## Space-charge limit of a Ge waveguide p-i-n at its input end: where do the 12 and the 2 come from?

**Question.** I have a germanium waveguide photodiode with a vertical p-i-n junction. The intrinsic layer is 500 nm thick, the diode is held at 2 V reverse bias, and the light enters at one end of the guide. I want the current density at which the photogenerated carriers pull the field down so far that they no longer drift at saturated velocity. For the p-i-n I am told

$$J_{\max}=\frac{12\,\varepsilon v\,(V-E_cW)}{W^2},$$

and for a drift region that carries electrons alone

$$J_{\max}=\frac{2\,\varepsilon v_e\,(V-E_cW)}{W^2},$$

with an extra $qN_Dv_e$ if the region is doped with donors. Why is one prefactor six times the other? Which voltage is $V$? And what does the limit mean in a waveguide, where the light is strongest at the input?

---

## Answer

Both prefactors measure how far the lowest field lies below the mean field $V/W$. I derive them twice: first by integrating Gauss's law, then by adding up the fields of single carriers in flight.

### Conventions and model

The drift region fills $0<x<W$, with the n contact at $x=0$ and the p contact at $x=W$. Under reverse bias the field $E$ points along $+x$, so holes move towards $+x$ and electrons towards $-x$. Both carry current along $+x$, and $J$ is counted positive in that direction.

- $V=\int_0^W E\,dx$ is the whole potential drop across the region. With heavily doped contacts that take up no voltage, $V=V_R+V_{bi}$: the reverse bias at the diode's own terminals plus the built-in potential.
- $E_c$ is the field needed to keep the velocity. Carriers drift at the constant speed $v$ wherever $E\ge E_c$. I take $V>E_cW$.
- $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform, the state is steady, and diffusion, recombination and dark current are left out.
- In the p-i-n, pairs are generated at a uniform rate $G$ per volume across the layer, electrons and holes have the same $v$, and the layer is undoped.
- In the electron-only collector, light is absorbed in a p-type layer beyond $x=W$. Electrons enter at $x=W$ and leave at $x=0$ with speed $v_e$.

$J_{\max}$ is the largest $J$ for which $E\ge E_c$ throughout the region. Above it, the field computed with saturated velocities drops below $E_c$ somewhere and contradicts its own premise. It is therefore the limit of fully saturated drift.

### Derivation 1: continuity and Gauss's law

**The p-i-n.** No holes enter from the n contact and no electrons from the p contact. Continuity gives

$$\frac{dJ_p}{dx}=qG,\quad J_p(0)=0;\qquad \frac{dJ_n}{dx}=-qG,\quad J_n(W)=0.$$

Hence $J_p=qGx$ and $J_n=qG(W-x)$. Their sum is $J=qGW$, the same at every $x$, so

$$J_p=J\,\frac{x}{W},\qquad J_n=J\left(1-\frac{x}{W}\right).$$

At equal saturated speeds the densities are $p=J_p/(qv)$ and $n=J_n/(qv)$. The space charge is

$$\rho=q(p-n)=\frac{J}{v}\left(\frac{2x}{W}-1\right).$$

It is negative on the n side, where electrons collect, positive on the p side, where holes collect, and zero in the middle. Gauss's law $dE/dx=\rho/\varepsilon$ integrates to

$$E(x)=E(0)+\frac{J}{\varepsilon v}\left(\frac{x^2}{W}-x\right).$$

The voltage fixes $E(0)$. The mean of the bracket over the layer is $W/3-W/2=-W/6$, so $E(0)=V/W+JW/(6\varepsilon v)$ and

$$E(x)=\frac{V}{W}+\frac{J}{\varepsilon v}\left(\frac{x^2}{W}-x+\frac{W}{6}\right).$$

Completing the square shows the parabola and its minimum:

$$E(x)=\frac{V}{W}-\frac{JW}{12\,\varepsilon v}+\frac{J}{\varepsilon vW}\left(x-\frac{W}{2}\right)^2.$$

The lowest field is at $x=W/2$. Setting it equal to $E_c$ gives

$$\boxed{J_{\max}=\frac{12\,\varepsilon v\,(V-E_cW)}{W^2}}$$

The 12 arises from two terms. The field falls by $JW/(4\varepsilon v)$ from the edge to the middle, but the fixed voltage raises the edge by $JW/(6\varepsilon v)$, and $1/4-1/6=1/12$.

**The electron-only collector.** The electron current is $J$ at every $x$, so $n=J/(qv_e)$ is uniform. With ionized donors of density $N_D$,

$$\frac{dE}{dx}=\frac{1}{\varepsilon}\left(qN_D-\frac{J}{v_e}\right).$$

The field is a straight line whose mean is $V/W$:

$$E(x)=\frac{V}{W}+\frac{1}{\varepsilon}\left(\frac{J}{v_e}-qN_D\right)\left(\frac{W}{2}-x\right).$$

For $J>qN_Dv_e$ the lowest field is at $x=W$, where the electrons enter. Setting it equal to $E_c$ gives

$$\boxed{J_{\max}=\frac{2\,\varepsilon v_e\,(V-E_cW)}{W^2}+qN_Dv_e}$$

and the undoped case follows with $N_D=0$.

The donors have a price at low current. For $J<qN_Dv_e$ the slope changes sign and the lowest field moves to $x=0$. Keeping $E(0)\ge E_c$ down to $J=0$ requires

$$N_D\le\frac{2\,\varepsilon\,(V-E_cW)}{qW^2}.$$

At this largest doping $qN_Dv_e$ equals the undoped limit. A collector that must stay saturated from zero current upward can therefore gain at most a factor of two from uniform donors.

### Derivation 2: adding the fields of carriers in flight

This route uses neither carrier densities nor a differential equation for the field. It follows one thin sheet of charge at a time.

**Field of one sheet.** Put a sheet of charge $\sigma$ per area at $x=s$, with the contact potentials held fixed. The added field jumps by $\sigma/\varepsilon$ at the sheet, is constant on either side, and integrates to zero across the layer because the voltage is unchanged. These conditions give

$$\delta E(x)=\frac{\sigma}{\varepsilon}K(x,s),\qquad K(x,s)=\begin{cases}\dfrac{s}{W}-1, & x<s,\\ \dfrac{s}{W}, & x>s.\end{cases}$$

**Current per pair.** By the Shockley–Ramo theorem for parallel contacts, a charge $q$ that moves a distance $\ell$ along the field drives $q\ell/W$ through the external circuit. For a pair born at $x_0$, the hole gives $q(W-x_0)/W$ and the electron $qx_0/W$. Together they give $q$. Uniform generation therefore yields $J=qGW$, and the pairs born in $dx_0$ supply the charge $J\,dx_0/W$ per area and time.

**Field of one pair, summed over its flight.** In the steady state, carriers of every age are present at once. The field they add is the generation rate times the field of one pair integrated over its time of flight. Since the speed is $v$, $dt=ds/v$ for each carrier. Per unit of generated charge the integral is $A/(\varepsilon v)$ with

$$A(x,x_0)=\int_{x_0}^{W}K(x,s)\,ds-\int_0^{x_0}K(x,s)\,ds .$$

The first term is the hole on its way to $W$, and the second is the electron on its way to 0, with its negative charge.

For $x>x_0$ the integrals give

$$A=\frac{x^2-x_0^2}{2W}+\left[\frac{W^2-x^2}{2W}-(W-x)\right]-\frac{x_0^2}{2W}=x-\frac{W}{2}-\frac{x_0^2}{W}.$$

For $x<x_0$ they give

$$A=\left[\frac{W^2-x_0^2}{2W}-(W-x_0)\right]-\left[\frac{x_0^2}{2W}-(x_0-x)\right]=2x_0-x-\frac{W}{2}-\frac{x_0^2}{W}.$$

Both cases are contained in

$$A(x,x_0)=|x-x_0|-\frac{x_0^2+(W-x_0)^2}{2W}.$$

**Sum over birthplaces.** The mean of $|x-x_0|$ over $0<x_0<W$ is $[x^2+(W-x)^2]/(2W)$, and the mean of the second term is $W/3$. Therefore

$$E(x)=\frac{V}{W}+\frac{J}{\varepsilon v}\left[\frac{x^2+(W-x)^2}{2W}-\frac{W}{3}\right].$$

The sum $x^2+(W-x)^2$ is smallest at $x=W/2$, where the square bracket equals $W/4-W/3=-W/12$. The lowest field is again $V/W-JW/(12\varepsilon v)$, and setting it equal to $E_c$ gives the same $J_{\max}$.

This route also shows which pairs do the damage. Let $a=|x_0-W/2|$ be the distance of the birthplace from the middle. At the midplane,

$$A=a-\frac{(W/2-a)^2+(W/2+a)^2}{2W}=-\frac{(W/2-a)^2}{W}.$$

A pair born in the middle contributes $-W/4$, and a pair born at either contact contributes nothing there. The average over uniform birthplaces is $-W/12$.

**The electron-only collector.** Each electron crosses the whole region, so per unit of injected charge

$$A(x)=-\int_0^WK(x,s)\,ds=\frac{W}{2}-x .$$

At $x=W$ this is $-W/2$, and every electron contributes the same amount. The donors are sheets at rest with charge $qN_D\,ds$, and they add $(qN_D/\varepsilon)(x-W/2)$. The total is

$$E(x)=\frac{V}{W}+\frac{J}{\varepsilon v_e}\left(\frac{W}{2}-x\right)+\frac{qN_D}{\varepsilon}\left(x-\frac{W}{2}\right),$$

which is the straight line of the first derivation and leads to the same limit.

The factor of six is now plain. Per unit of charge delivered, electrons crossing alone lower the weakest field by $W/(2\varepsilon v)$, while uniformly generated pairs lower it by $W/(12\varepsilon v)$.

### Numbers for your layer

The static dielectric constant of Ge is 16.2 (300 K, compiled by the Ioffe Institute). The other parameters are assumed for a model diode: a saturated speed of 6 × 10⁶ cm/s for both carriers, $E_c=$ 10⁴ V/cm and $V_{bi}=$ 0.5 V. With your 2 V of reverse bias, $V=$ 2.50 V. Keeping the velocity takes $E_cW=$ 0.500 V of this, which leaves 2.00 V to be spent on space charge.

For comparison I give the collector the same thickness, voltage, speed and $E_c$, once undoped and once with $N_D=$ 10¹⁶ cm⁻³.

| Drift region | $J_{\max}$ (A/cm²) | Highest field at the limit (V/cm) |
|---|---|---|
| p-i-n, uniform generation | 8.26 × 10⁴ | 1.30 × 10⁵ |
| electrons alone, undoped | 1.38 × 10⁴ | 9.00 × 10⁴ |
| electrons alone, with donors | 2.34 × 10⁴ | 9.00 × 10⁴ |

The last column follows from the field profiles. At the limit both edges of the p-i-n stand at $3(V/W)-2E_c$, while the exit end of the collector stands at $2(V/W)-E_c$. The donors leave the latter unchanged, because at the limit the net charge is the same with and without them.

Setting the lowest field equal to $E_c$ gives the two limiting profiles plotted here for undoped regions with $W=$ 500 nm, $V=$ 2.50 V and $E_c=$ 10⁴ V/cm; a third curve shows the p-i-n at the current density where the electron-only collector reaches its limit. The parabola touches $E_c$ in the middle of the layer, the straight line at $x=W$, where the electrons enter. At the same current density as the collector, the p-i-n stays close to the mean field $V/W$, and its lowest field is still 4.33 × 10⁴ V/cm.

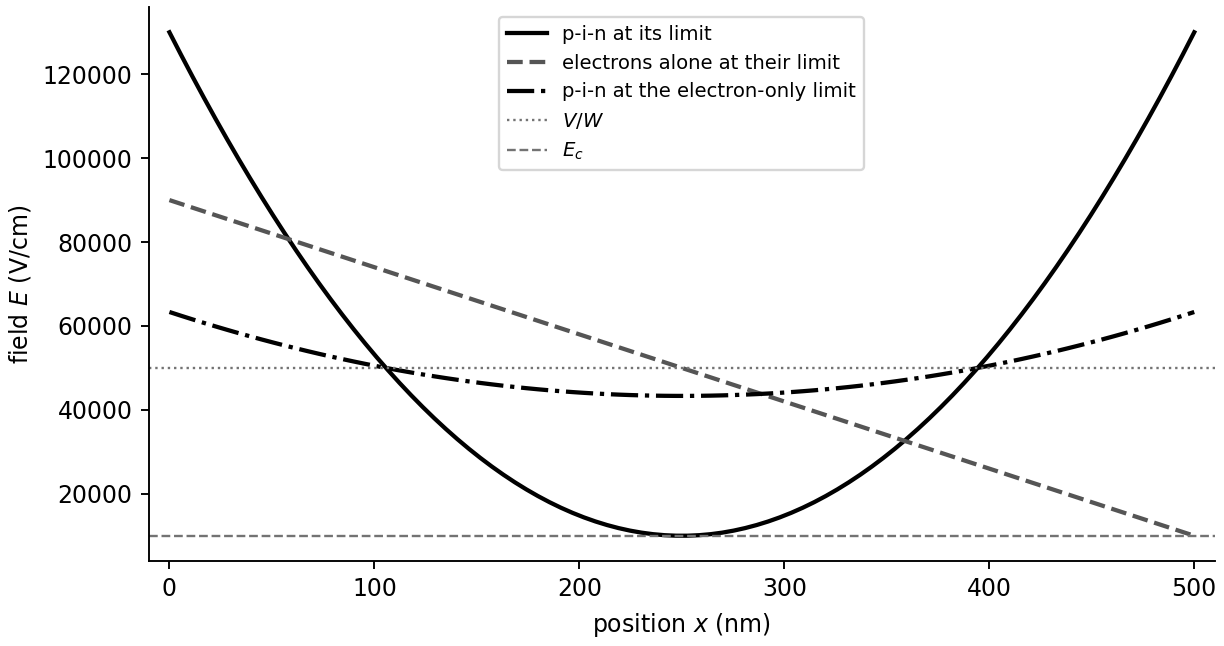

The chosen doping lies below the largest value that keeps the collector saturated down to zero current, 1.43 × 10¹⁶ cm⁻³ here.

Thickness has a strong effect at fixed $V$. Halving $W$ multiplies the p-i-n limit by

$$\frac{4\,(V-E_cW/2)}{V-E_cW}=4+\frac{2E_cW}{V-E_cW},$$

which is more than four and equals 4.50 for this model.

### What the limit means at the input end

Let $z$ run along the guide from the input, and let the guided power decay as $e^{-\gamma z}$. I take the generation as uniform over the thickness and the width at each $z$, the contacts as equipotentials, and the field's variation along $z$ as left out of Gauss's law. Each slice is then a p-i-n of its own, with the common voltage $V$ and

$$J(z)=J(0)\,e^{-\gamma z}.$$

The input slice carries the largest $J$ and has the deepest field minimum, so it reaches the limit first. The condition is $J(0)=J_{\max}$, while the slices behind it are still below the limit. For a junction of width $b$ and length $L$, the total photocurrent at that moment is

$$I_{\max}=b\int_0^LJ_{\max}e^{-\gamma z}\,dz=J_{\max}A_{\rm eff},\qquad A_{\rm eff}=\frac{b\,(1-e^{-\gamma L})}{\gamma}.$$

Take $b=$ 1 µm, $L=$ 20 µm and an assumed $\gamma=$ 2000 cm⁻¹. The onset is at $I_{\max}=$ 4.06 mA. Multiplying $J_{\max}$ by the full area $bL$ would give 16.5 mA, which would require the same generation at every $z$. Fully saturated drift thus ends at a fraction 0.245 of that current.

**With a load in series.** The voltage in the formula is the one left at the junction. If a source of voltage $V_S$ feeds the diode through a resistance $R$, then $V=V_S+V_{bi}-IR$. Inserting $I=J(0)A_{\rm eff}$ into the limit and solving for the current gives

$$I_{\max}=\frac{\kappa A_{\rm eff}\,(V_S+V_{bi}-E_cW)}{1+\kappa A_{\rm eff}R},\qquad \kappa=\frac{12\,\varepsilon v}{W^2}.$$

For $V_S=$ 2 V and $R=$ 50 Ω the onset moves down to 3.68 mA.

### What each route assumes

**Both routes** assume plane geometry, uniform $\varepsilon$, a steady state, no diffusion, no recombination, and a voltage $V$ that drops entirely across the drift region. Both use a constant carrier speed, which is consistent as long as $E\ge E_c$ throughout. The 12 also rests on uniform generation and equal speeds; the 2 rests on electrons that all cross the full width.

**Derivation 1** assumes that the local current density and the local speed determine the local carrier density. It brings in the voltage at the end, as the condition that fixes the integration constant. Its local equation survives if the speeds depend on the field:

$$\frac{dE}{dx}=\frac{J}{\varepsilon}\left[\frac{x/W}{v_p(E)}-\frac{1-x/W}{v_n(E)}\right].$$

This is then a nonlinear equation for $E$, and the parabola no longer follows from it.

**Derivation 2** assumes superposition: the dielectric must be linear, so that the sheet fields add. For $A(x,x_0)$ to be known before the field is, the flight of each carrier must also be independent of the others, which constant speed guarantees. The fixed voltage is built into $K$ from the start. If the speed depended on the field, the time element would be $dt=ds/v(E(s))$, and the sum over pairs would become an implicit equation for $E$, with no $A(x,x_0)$ known in advance. In return, $A(x,x_0)$ holds for any steady generation profile across the layer: weight it with that profile instead of a constant, and the field follows by one integration.